MARGIN COMMENTS ON THE FIGURE TOLERANCE PER MIRROR

The result: N near-normal-incidence mirrors with independent figure errors share a wavefront budget of λ/14 rms, which to first order in the phase variance gives a Strehl ratio about 0.8. Each mirror may then have a surface error of

σ_h = λ / (28 √N) rms.

For six mirrors at λ = 13.5 nm the budget is 0.964 nm of wavefront and the tolerance is 0.197 nm of surface height per mirror.

Conventions: h_j is the height error of mirror j along its normal, mapped to the exit pupil. The pupil is uniformly filled. A bar denotes the mean over the pupil, and E the mean over an ensemble of manufactured mirrors. The pupil mean of every h_j is subtracted. The wavefront error W is a path length, φ = 2πW/λ is its phase, and v is the pupil mean of φ². The Strehl ratio S is the intensity at the reference image point divided by its value for φ = 0. The whole coating follows the substrate, so a height error shifts the reflecting stack rigidly in vacuum.

[1] Beside "28": where the doubling comes from

Let a mirror patch recede by h, with the beam at angle θ to the normal. The incoming ray travels h/cos θ further to reach the patch. On the way out, the extra path measured to a common wavefront is h cos 2θ/cos θ. The sum is

h (1 + cos 2θ)/cos θ = 2h cos θ.

At normal incidence the wavefront error is twice the height error. One mirror may therefore have half of λ/14, which is λ/28. A patch that advances instead gives the opposite sign, which leaves the rms value unchanged.

[2] Beside "√N": which average is meant

At normal incidence W = 2 Σ h_j. Squaring and averaging over both pupil and ensemble gives

E[mean of W²] = 4 Σ_j E[mean of h_j²] + 4 Σ_(j≠k) mean of E[h_j h_k].

Independent errors with zero ensemble mean have E[h_j h_k] = 0 at every pupil point, so the second sum vanishes. With equal rms errors σ_h this leaves

σ_W = 2 √N σ_h.

Setting σ_W = λ/14 gives the result. The variance σ_W² is an ensemble expectation. Comment [10] treats the scatter of individual sets of mirrors about it.

[3] Beside "Strehl ratio about 0.8": a bound for any error shape

For a uniform pupil S = |mean of exp(iφ)|². The modulus is at least the real part, and cos φ ≥ 1 − φ²/2. Hence, for v ≤ 2,

S ≥ (1 − v/2)².

At σ_W = λ/14 the phase variance is v = (2π/14)² = 0.201, and the bound is S ≥ 0.809. No assumption about the shape of the error entered.

The bound also survives the ensemble average. The function that equals (1 − v/2)² up to v = 2 and zero beyond is convex. By Jensen's inequality its mean is at least its value at E[v]. A mean variance of (λ/14)² therefore guarantees the same lower bound for the mean Strehl ratio.

The shape enters at second order. Write the pupil mean of φ⁴ as κv². Expanding the exponential gives, for small phases,

S = 1 − v + (1/4 + κ/12) v² + terms of sixth order in φ.

Three distributions of phase over the pupil serve as examples:
- Two equally frequent values ±√v: κ = 1, coefficient 1/3.
- Uniform distribution, as for defocus on a circular pupil: κ = 9/5, coefficient 2/5.
- Gaussian distribution: κ = 3, coefficient 1/2, in agreement with S = exp(−v).

The Gaussian case gives S = 0.818 at λ/14. Keeping the linear term alone gives 0.799.

Conversely, demanding S = 0.8 gives λ/σ_W = 14.05 from the linear law, 13.67 from the bound and 13.30 from the Gaussian law. The integer 14 is the nearest whole number to the first two values.

How much does the choice between these three laws matter at the budget λ/14? The plot shows the Strehl ratio against σ_W for the Gaussian law, the bound and the linear law, with the wavelength fixed at λ = 13.5 nm. At λ/14 all three lie close to S = 0.8, while at larger errors they separate, with the Gaussian law highest and the linear law lowest.

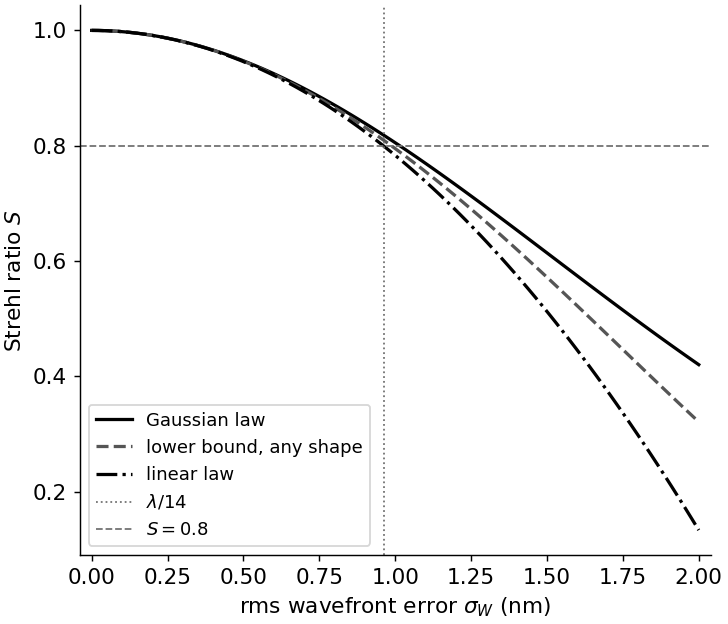

[4] Beside the whole formula: dimensional analysis

The tolerance depends on one length besides itself, the wavelength. Therefore σ_h = λ g(N, S, θ), and at fixed N, S and θ it is proportional to λ. The numerical aperture is dimensionless, so dimensions alone cannot exclude it. It drops out because the pupil average in [3] runs over normalised coordinates.

Independent errors at normal incidence combine into one group:

v = N (4πσ_h/λ)².

Small v is the regime of weak loss, 1 − S ≈ v. For a Gaussian phase distribution S = exp(−v), so the loss 1 − S tends to 1 at large v. The natural crossover is v = 1. It can be reached along three axes, each time with the other two quantities held at the values of the setting:
- Height: σ_h = λ/(4π√N) = 0.439 nm.
- Wavelength: λ = 4π√N σ_h = 6.06 nm, as an extrapolation of the phase formula.
- Mirror number: N = (λ/(4πσ_h))² = 29.8.

The last value treats N as continuous. On the weak-loss side, S approaches 1 as 1 − constant/λ² when λ grows, and falls linearly with N at fixed σ_h.

At fixed σ_W, going from N to N + m mirrors multiplies the tolerance by √(N/(N + m)) = 1 − m/(2N) + … for m ≪ N. Two more mirrors would reduce the tolerance of the setting to 0.170 nm. In the opposite limit, m ≫ N, the factor tends to √(N/m). The crossover m = N costs a factor √2.

[5] Beside "λ/14": replacing the target

For a Gaussian phase distribution, a target S gives

σ_h = λ √(ln(1/S)) / (4π√N).

Let δ = 1 − S. For small δ, ln(1/S) = δ + δ²/2 + …, hence

σ_h = λ √δ (1 + δ/4 + …) / (4π√N).

Halving a small permitted loss thus tightens the figure by √2. A target of S = 0.95 gives 0.0993 nm for the six mirrors. For S → 0 the tolerance grows as √(ln(1/S)). The crossover v = 1 lies at S = 1/e = 0.368.

[6] Beside "Strehl ratio": the floor at large error

With a finite number of independent pupil patches, the mean Strehl ratio departs from the exponential law. Take P equal patches with independent Gaussian phases of zero mean and variance v₀, before the common piston is removed. In |Σ exp(iφ_p)|²/P², the P diagonal terms give 1 each, and the P(P − 1) others have expectation exp(−v₀). Therefore

E[S] = exp(−v₀) + (1 − exp(−v₀))/P.

For small v₀ this is 1 − (1 − 1/P)v₀. The bracket is the effect of piston removal: the mean phase has variance v₀/P, which costs no intensity. For large v₀ the expectation tends to 1/P. The two terms are equal at

v₀ = ln(P + 1).

With an assumed P = 100, the crossover is v₀ = 4.62, or a height error of 0.942 nm on each of the six mirrors. Beyond it, the mean Strehl ratio of this model mainly records the number of patches and no longer the figure error.

[7] Beside "independent": common errors

Let every pair of mirrors have the same correlation coefficient c between their height maps, compared point by point in the exit pupil. The N diagonal and N(N − 1) off-diagonal terms of [2] give

σ_W² = 4Nσ_h² [1 + (N − 1)c],
σ_h = λ / (28 √(N[1 + (N − 1)c])).

For |c| ≪ 1/(N − 1), the tolerance changes by the factor 1 − (N − 1)c/2. For c = 1 it is λ/(28N), because amplitudes now add. The crossover is c = 1/(N − 1), where the diagonal and off-diagonal terms contribute equally and the tolerance has dropped by √2.

For six mirrors the crossover is c = 0.200, with a tolerance of 0.139 nm. Full correlation leaves 0.0804 nm. An assumed c = 0.05 already reduces the tolerance to 0.176 nm.

Negative c relaxes the tolerance. The variance cannot be negative, so c ≥ −1/(N − 1). At that limit the errors cancel in the sum and this criterion sets no bound on σ_h.

[8] Beside "per mirror": unequal shares and other errors

Suppose one mirror has an rms error r times that of each of the others. The variance budget gives, for each of the others,

σ = λ / (28 √(N − 1 + r²)).

For small r this is λ/(28√(N − 1)) times 1 − r²/(2(N − 1)). For large r the poor mirror takes nearly the whole budget: its own error rσ tends to λ/28, with the leading factor 1 − (N − 1)/(2r²). The crossover r = √(N − 1) is 2.24 for the setting. With r = 2, the poor mirror may have 0.321 nm and the others 0.161 nm.

An independent wavefront error σ₀ from another cause is subtracted in quadrature. With q = 14σ₀/λ,

σ_h = λ √(1 − q²) / (28√N).

For small q the factor is 1 − q²/2. Near q = 1 it is √(2(1 − q)), so the tolerance closes with a square-root edge. Mirrors and the other cause have equal shares at q = 1/√2, or σ₀ = 0.682 nm. An assumed σ₀ = 0.5 nm leaves 0.168 nm per mirror.

[9] Beside "near-normal": the angle correction

By [1], a common angle θ on all mirrors multiplies the tolerance by 1/cos θ. For small angles this is 1 + θ²/2, with θ in radians. An assumed θ = 10° gives a factor 1.015 and a tolerance of 0.200 nm.

For a small grazing angle γ = π/2 − θ, the factor is 1/sin γ = (1/γ)(1 + γ²/6 + …), so the height tolerance grows as 1/γ. Take as crossover the angle at which the path factor 2 cos θ has fallen to 1. It is 60°, and there the permitted height error is twice the normal-incidence value.

[10] Beside "rms": a mean budget does not certify each set

Expand the total wavefront in M pupil modes that are orthonormal and have zero mean. Let the coefficients be independent Gaussians with zero mean and equal variances. If s² is the expected wavefront variance, one set of mirrors has

σ_W² = (s²/M) Σ z_i²,

with standard normal z_i. Each z_i² has mean 1 and variance 2, so the relative standard deviation of σ_W² is √(2/M).

With an assumed M = 30, a design with s = λ/14 meets the budget in 53.4 percent of the sets. To meet it in an assumed 95 percent, s must be reduced by the factor √(M/Q), where Q is the corresponding quantile of Σ z_i². The factor is 0.828, and the tolerance becomes 0.163 nm.

For large M the central limit theorem gives Q ≈ M + z√(2M), where z = 1.64 is the one-sided normal quantile. The factor is then 1 − z/√(2M) to leading order. This correction reaches 1 at M = z²/2 = 1.35, which marks the crossover to few modes. For M = 1, the sole coefficient must stay within its two-sided quantile, and the factor is 0.510.

[11] Beside "figure": where NA and lateral scale enter

Take a model square pupil with direction cosines from −NA to NA along one axis. Let t = −1…1 be the normalised coordinate, and let a phase ripple a cos(πnt) have n cycles across the pupil. With b = πn, its variance after piston removal is

v = a² [1/2 + sin(2b)/(4b) − (sin b/b)²].

For small n this becomes a²(πn)⁴/45: a slow ripple is mostly piston. For large n it tends to a²/2, with leading correction a² sin(2b)/(4b). The two limiting laws cross at n = (45/2)^(1/4)/π = 0.693. Below this value, a height amplitude quoted without piston removal overstates the damage.

For whole n and small a, the ripple sends an amplitude a/2 into each of two displaced copies of the ideal image. Matching πnt to the phase 2πx NA t/λ of a displaced image point gives

x = ± nλ/(2NA).

The two copies carry a²/4 each, together a²/2, which is the intensity missing from the central image. At NA = 0.33, one cycle displaces the copies by 20.5 nm, which is the first zero of the square-pupil image. An assumed n = 50 displaces them by 1.02 µm. NA thus sets where the lost light lands, while σ_h sets how much is lost.

[12] Beside the final number: a test with six definite surfaces

Let u run from 0 to 1 across a model pupil, and give mirror j the error

h_j = √2 σ_h cos(2πju), j = 1…6.

Each surface has rms height σ_h, and different surfaces are orthogonal over the pupil. Their cross terms therefore vanish in the pupil average itself, without an ensemble. With σ_h = λ/(28√6), direct integration returns σ_W = λ/14. Integration of the full phase factor gives S = 0.830, above the bound of [3].